# Response of the Boys-function switch point in an embedded NaCl cluster

## Question

Atomic units are used unless another unit is named. The Boys function is

$$F_n(x)=\int_0^1 t^{2n}e^{-xt^2}\,dt,\qquad n=0,1,2,\dots,\quad x>0 .$$

A model NaCl cluster is centred on a Cl site. The rock-salt sites lie at $d\,(i,j,k)$ with integer $i,j,k$ and $d=a/2$, where $a$ = 5.64 Å is the compiled lattice constant at 300 K (Wikipedia). Sites with the same $m=i^2+j^2+k^2$ form a shell of radius $d\sqrt m$. The 27 sites with $m\le3$ make up the cluster, and those with $4\le m\le14$ carry the embedding point charges. These are assumed to be the formal ionic charges, $q_m=(-1)^{m+1}$, since $i+j+k$ has the parity of $m$. The number $g_m$ of sites in a shell is the coefficient of $z^m$ in $\big(\sum_i z^{i^2}\big)^3$, with $i$ running over all integers:

| $m$ | 4 | 5 | 6 | 7 | 8 | 9 | 10 | 11 | 12 | 13 | 14 |
|---|---|---|---|---|---|---|---|---|---|---|---|
| $g_m$ | 6 | 24 | 24 | 0 | 12 | 30 | 24 | 24 | 8 | 24 | 48 |

The valence density on the central site is modelled by products of two p-type primitive Gaussians, each with the assumed exponent $\zeta$ = 0.06 bohr⁻². A product has the exponent $\beta=2\zeta$.

Let $A_n$ be the leading term of $F_n$ at large $x$. An approximation to $F_n$ is accepted at a point charge if its error is at most $\varepsilon A_n$ in magnitude for every order $n$ needed, with $\varepsilon$ = 10⁻⁸. Four quantities are to be followed:

- the switch point $x^*$, beyond which the approximation is accepted;
- the corresponding distance $R^*$;
- the number $N$ of point charges at which the approximation is rejected;
- the error $\delta E$ (approximate minus true) in the energy of one electron with density $\rho=(\beta/\pi)^{3/2}e^{-\beta r^2}$, if the approximation is used at all the point charges regardless of the test.

**1.** Derive the large-$x$ expansion of $F_n$ and the fractional error of $A_n$.

**2.** Find the four quantities when the approximation is $A_n$.

**3.** Starting each time from this reference case, predict the sign and size of the response, then calculate it:

- (a) the tolerance is tightened to 10⁻¹²;
- (b) the primitives are d-type, with the same exponent;
- (c) the exponent is halved;
- (d) a hydrostatic pressure of 0.5 GPa compresses the lattice at fixed exponent;
- (e) the first exponential correction is added to $A_n$;
- (f) the central site is Na, with the same exponent.

## Solution

### 1. The expansion and its error

Put $s=n+\tfrac12$ and write the integral from 0 to 1 as the integral from 0 to $\infty$ minus a tail $T_n$ from 1 to $\infty$:

$$F_n=A_n-T_n,\qquad A_n=\frac{\Gamma(s)}{2x^{s}}=\frac{(2n-1)!!\,\sqrt\pi}{2^{n+1}x^{n+1/2}},\tag{1}$$

with $(-1)!!=1$. The tail has a positive integrand, so $A_n$ is an upper bound on $F_n$. The substitution $u=x(t^2-1)$ gives

$$T_n=\frac{e^{-x}}{2x}\,S_n(x),\qquad S_n(x)=\int_0^\infty\Big(1+\frac ux\Big)^{n-1/2}e^{-u}\,du .\tag{2}$$

This integral also defines $S_n$ for negative $n$. For $n\ge1$ the power is positive, so $S_n>1$ and $S_n$ falls as $x$ grows. For $n\le0$ the power is negative, so $0<S_n<1$ and $S_n$ rises with $x$.

Integration by parts yields $S_n=1+(n-\tfrac12)S_{n-1}/x$. Applying this $K$ times gives

$$F_n=A_n-\frac{e^{-x}}{2x}\left[\sum_{k=0}^{K-1}\frac{c_k}{x^k}+\frac{c_K}{x^K}S_{n-K}\right],\tag{3}$$

where $c_0=1$ and $c_{k+1}=(n-k-\tfrac12)\,c_k$. The bracket therefore begins

$$1+\frac{n-\frac12}{x}+\frac{(n-\frac12)(n-\frac32)}{x^2}+\dots$$

For $K\ge n$ the factor $S_{n-K}$ lies between 0 and 1, so the remainder has the sign of the first omitted term and a smaller magnitude. The ratio of successive terms, $(n-k-\tfrac12)/x$, grows without bound in magnitude as $k$ increases. The series is thus asymptotic and divergent.

The substitution $v=xt^2$ turns the tail into $\Gamma(s,x)/(2x^s)$, where $\Gamma(s,x)=\int_x^\infty v^{s-1}e^{-v}dv$. Hence $A_n$ exceeds $F_n$ by the following fraction of itself:

$$Q_n(x)\equiv\frac{A_n-F_n}{A_n}=\frac{\Gamma(s,x)}{\Gamma(s)}=\frac{x^{s-1}e^{-x}}{\Gamma(s)}\,S_n(x).\tag{4}$$

This is the regularised upper incomplete gamma function $Q(n+\tfrac12,x)$. Differentiating $\Gamma(s,x)$, and integrating $\Gamma(s+1,x)$ by parts, gives

$$\frac{d\ln Q_n}{dx}=-\frac1{S_n},\qquad Q_{n+1}=Q_n+\frac{x^{s}e^{-x}}{\Gamma(s+1)} .\tag{5}$$

So $Q_n$ falls monotonically from 1 to 0 with $x$ and rises with $n$. The switch point is the unique root of $Q_n(x^*)=\varepsilon$ for the highest order needed.

**A rule for predictions.** Let $x_0$ be the reference switch point, and let the governing order and tolerance become $n'\ge1$ and $\varepsilon'$. Define

$$\Lambda=\ln\frac{Q_{n'}(x_0)}{\varepsilon'} .$$

The new switch point lies where $\ln Q_{n'}$ has dropped by $\Lambda$, so the shift $\Delta x^*$ has the sign of $\Lambda$. By (5), the tangent at $x_0$ predicts the shift $S_{n'}(x_0)\Lambda$. Since $S_{n'}$ falls with $x$, the curve $\ln Q_{n'}$ is concave and lies below its tangent. Its slope is also smaller than 1 in magnitude. Therefore

$$\Delta x^*<S_{n'}(x_0)\,\Lambda\quad(\Lambda\ne0),\qquad \Delta x^*>\Lambda\quad(\Lambda>0).\tag{6}$$

### 2. The reference case

By Gauss's law, the Coulomb integral of $\rho$ with a unit charge at distance $R$ is

$$V(R)=\frac{\operatorname{erf}(\sqrt\beta R)}{R}=2\sqrt{\frac\beta\pi}\,F_0(\beta R^2).$$

The Boys argument is thus $x=\beta R^2$. Replacing $F_0$ by $A_0$ gives $1/R$, which exceeds $V$ by $Q_0/R$.

A product of two primitives of angular momentum $l$ on one centre is a polynomial of degree $2l$ times the Gaussian. It is therefore a combination of derivatives of the Gaussian with respect to its centre, up to order $2l$. Since $dF_n/dx=-F_{n+1}$, its integrals need the orders $n\le2l$, and $n=2$ governs for p functions.

With $b=\beta d^2$ = 3.41, shell $m$ has the argument $x=mb$, and

$$R^*=\sqrt{\frac{x^*}{\beta}},\qquad m^*=\frac{x^*}{b},\qquad N=\sum_{4\le m<m^*}g_m .\tag{7}$$

Solving $Q_2(x_0)=\varepsilon$ gives $x_0$ = 22.90, so that $R^*$ = 7.31 Å and $m^*$ = 6.72. The shells $m=4,5,6$ are rejected, and $N$ = 54.

The electron has the energy $-q_mV$ in the field of one charge. Summing the errors gives

$$\delta E=\sum_{m=4}^{14}(-1)^m g_m\frac{Q_0(mb)}{d\sqrt m},\qquad Q_0(x)=\operatorname{erfc}\sqrt x=\frac{e^{-x}S_0(x)}{\sqrt{\pi x}} .\tag{8}$$

The nearest charges are anions, with $x=4b$ = 13.6 and $Q_0$ = 1.78 × 10⁻⁷. Their repulsion is overestimated, which contributes a positive error. The cations at $m=5$ oppose it. With the ratio of the two $S_0$ factors set to 1, they cancel the fraction

$$f\approx\frac{g_5}{g_4}\cdot\frac45\,e^{-b}=\frac{16}{5}e^{-b}\tag{9}$$

of the first term, which is 0.106. The full sum is positive: $\delta E$ = 0.00244 meV.

### 3. The responses

#### (a) Tighter tolerance

**Reasoning.** A smaller error requires a larger argument, so $x^*$ and $R^*$ increase. The error falls exponentially, so the shift follows the logarithm of the ratio of tolerances. Here $\Lambda=\ln(\varepsilon/\varepsilon')$ = 9.21 and $S_2(x_0)$ = 1.067. By (6), the shift lies between 9.21 and 9.83. The sum (8) contains no tolerance, so $\delta E$ is unchanged.

**Calculation.** The new root is $x^*$ = 32.62, a shift of 9.72. The distance $R^*$ grows by 19.4 %, and $m^*$ = 9.57. The shells $m=8$ and $9$ join the rejected set, giving $N$ = 96.

#### (b) Higher angular momentum

**Reasoning.** The governing order becomes $n'=4$. Since $Q_n$ rises with $n$, the old switch point now fails the test and $x^*$ must increase. By (4),

$$\frac{Q_4(x_0)}{Q_2(x_0)}=\frac{x_0^2}{\frac52\cdot\frac72}\,\frac{S_4(x_0)}{S_2(x_0)} .$$

With $S_4(x_0)$ = 1.171, this ratio is 65.7, and its logarithm is $\Lambda$. By (6), the shift lies between 4.19 and 4.90. The density $\rho$ is the same as before, so $\delta E$ is unchanged.

**Calculation.** Solving $Q_4=\varepsilon$ gives $x^*$ = 27.72, a shift of 4.83. The distance $R^*$ grows by 10.0 %, and $m^*$ = 8.14. The shell $m=8$ joins the rejected set, giving $N$ = 66.

#### (c) A more diffuse density

**Reasoning.** The equation $Q_2(x^*)=\varepsilon$ contains no exponent, so $x^*$ stays fixed. By (7), halving $\beta$ multiplies $R^*$ by $\sqrt2$ and doubles $m^*$. With one site per volume $d^3$, the sphere of radius $R^*$ gives the estimate $N\approx\frac{4\pi}{3}(m^*)^{3/2}-27$, or 179.

The argument at each charge is halved, so each fractional error grows. From (8), and because $S_0$ rises with $x$,

$$\frac{Q_0(x/2)}{Q_0(x)}=\sqrt2\,e^{x/2}\,\frac{S_0(x/2)}{S_0(x)}<\sqrt2\,e^{x/2}.$$

For the nearest anions this bound is 1290. The cancelling fraction (9) also rises, to 0.582, which is still below 1. We therefore expect $\delta E$ to remain positive and to grow by a smaller factor than its first term does.

**Calculation.** Now $R^*$ = 10.3 Å and $m^*$ = 13.4. All shells up to $m=13$ are rejected, giving $N$ = 176. At the nearest anions $Q_0$ grows by a factor of 1250. The full sum grows by the smaller factor 701, to 1.71 meV.

#### (d) Compression

**Reasoning.** Assume linear elasticity, with the compiled constants $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa at 300 K (X. Wang et al. 2016). Under a pressure $P$, the cubic lattice constant, and with it every distance between the rock-salt sites $d\,(i,j,k)$, is multiplied by $1-\eta$, where Hooke's law gives

$$\eta=\frac{P}{C_{11}+2C_{12}} ,$$

here 0.660 %. Neither $x^*$ nor $R^*$ depends on $d$, so both stay fixed while the charges move inward. No site has $m=7$, so $N$ first changes when the shell $m=8$ crosses $R^*$. That requires $\eta>1-\sqrt{m^*/8}$, or 8.36 % with the reference $m^*$. Hence $N$ is unchanged.

To first order in $\eta$, each argument changes by $-2\eta x$, and (5) gives

$$\Delta\ln Q_0\approx\frac{2\eta x}{S_0(x)} .$$

At the nearest anions $S_0$ = 0.967, so the strain is amplified by $2x/S_0$ = 28.2. The predicted factor on $Q_0$ is 1.205, and $\delta E$ should rise by a similar factor.

**Calculation.** The value of $m^*$ rises to 6.81, and $N$ remains 54. At the nearest anions $Q_0$ grows by a factor of 1.204. The full sum grows by a factor of 1.21, to 0.00294 meV.

#### (e) One more term

**Reasoning.** The approximation is now $B_n=A_n-e^{-x}/(2x)$. From (2) and (4),

$$\frac{B_n-F_n}{A_n}=Q_n\Big(1-\frac1{S_n}\Big).\tag{10}$$

For $n\ge1$, the recurrence in (5) shows that this equals $Q_{n-1}$. Thus $B_n$ remains an upper bound and has the fractional error of the leading term one order lower.

For $n=0$, the relation $S_0-1=-S_{-1}/(2x)$ turns (10) into $-Q_0S_{-1}/(2xS_0)$. This is negative, so $B_0$ is a lower bound. Since $S_{-1}<S_0$, its magnitude is below $Q_0/(2x)$, and hence below $Q_1$ for $x>\tfrac12$.

The test is therefore governed by $n'=1$, and the switch point moves inward. Here $\Lambda=\ln[1-1/S_2(x_0)]$ = −2.77, and the tangent predicts a shift of −2.828. Every term of (8) reverses its sign. Taking the nearest shell as the guide, $\delta E$ should be multiplied by about $-1/(8b)$ = −0.0367.

**Calculation.** Solving $Q_1=\varepsilon$ gives $x^*$ = 20.06, a shift of −2.832, which obeys (6). Now $m^*$ = 5.89, so the shell $m=6$ is accepted and $N$ = 30. Replacing $Q_0$ in (8) by the fraction (10) multiplies $\delta E$ by −0.0351, giving −8.57 × 10⁻⁵ meV.

#### (f) A sodium centre

**Reasoning.** Exchanging the two sublattices reverses every $q_m$ and preserves every distance. The acceptance test contains no charge, so $x^*$, $R^*$ and $N$ are unchanged. The energy error is linear in the charges, so it reverses its sign at fixed magnitude. The nearest charges are now cations, and the upper bound $A_0$ overestimates their attraction.

**Calculation.** The sum (8) with reversed signs gives $\delta E$ = −0.00244 meV.

### Collected answers

The values belong to the model stated: one primitive exponent on one centre, formal point charges in the shells $4\le m\le14$, a tolerance applied to each Boys function separately, and linear elasticity in (d).

The governing fractional errors $Q_n(x)$ fall almost as straight lines on a logarithmic scale, and each switch point lies where a curve meets a tolerance line. At $\varepsilon$ = 10⁻⁸ the crossing moves from $x_0$ = 22.90 on $Q_2$ outward to 27.72 on $Q_4$ in (b) and inward to 20.06 on $Q_1$ in (e), while the tighter tolerance 10⁻¹² of (a) moves it along $Q_2$ to 32.62. Cases (c), (d) and (f) change neither the governing curve nor the tolerance, so they share the reference crossing.

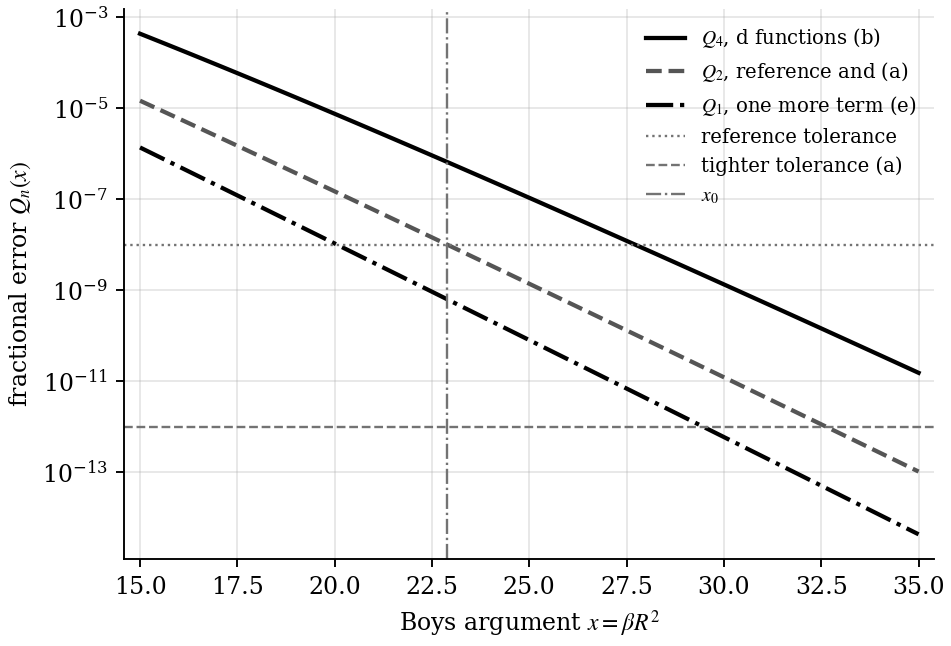

| Case | $x^*$ | $R^*$ (Å) | $N$ | $\delta E$ (meV) |
|---|---|---|---|---|
| Reference | 22.90 | 7.31 | 54 | 0.00244 |
| (a) Tighter tolerance | 32.62 | 8.72 | 96 | 0.00244 |
| (b) d functions | 27.72 | 8.04 | 66 | 0.00244 |
| (c) Exponent halved | 22.90 | 10.3 | 176 | 1.71 |
| (d) Compression | 22.90 | 7.31 | 54 | 0.00294 |
| (e) One more term | 20.06 | 6.84 | 30 | −8.57 × 10⁻⁵ |
| (f) Na centre | 22.90 | 7.31 | 54 | −0.00244 |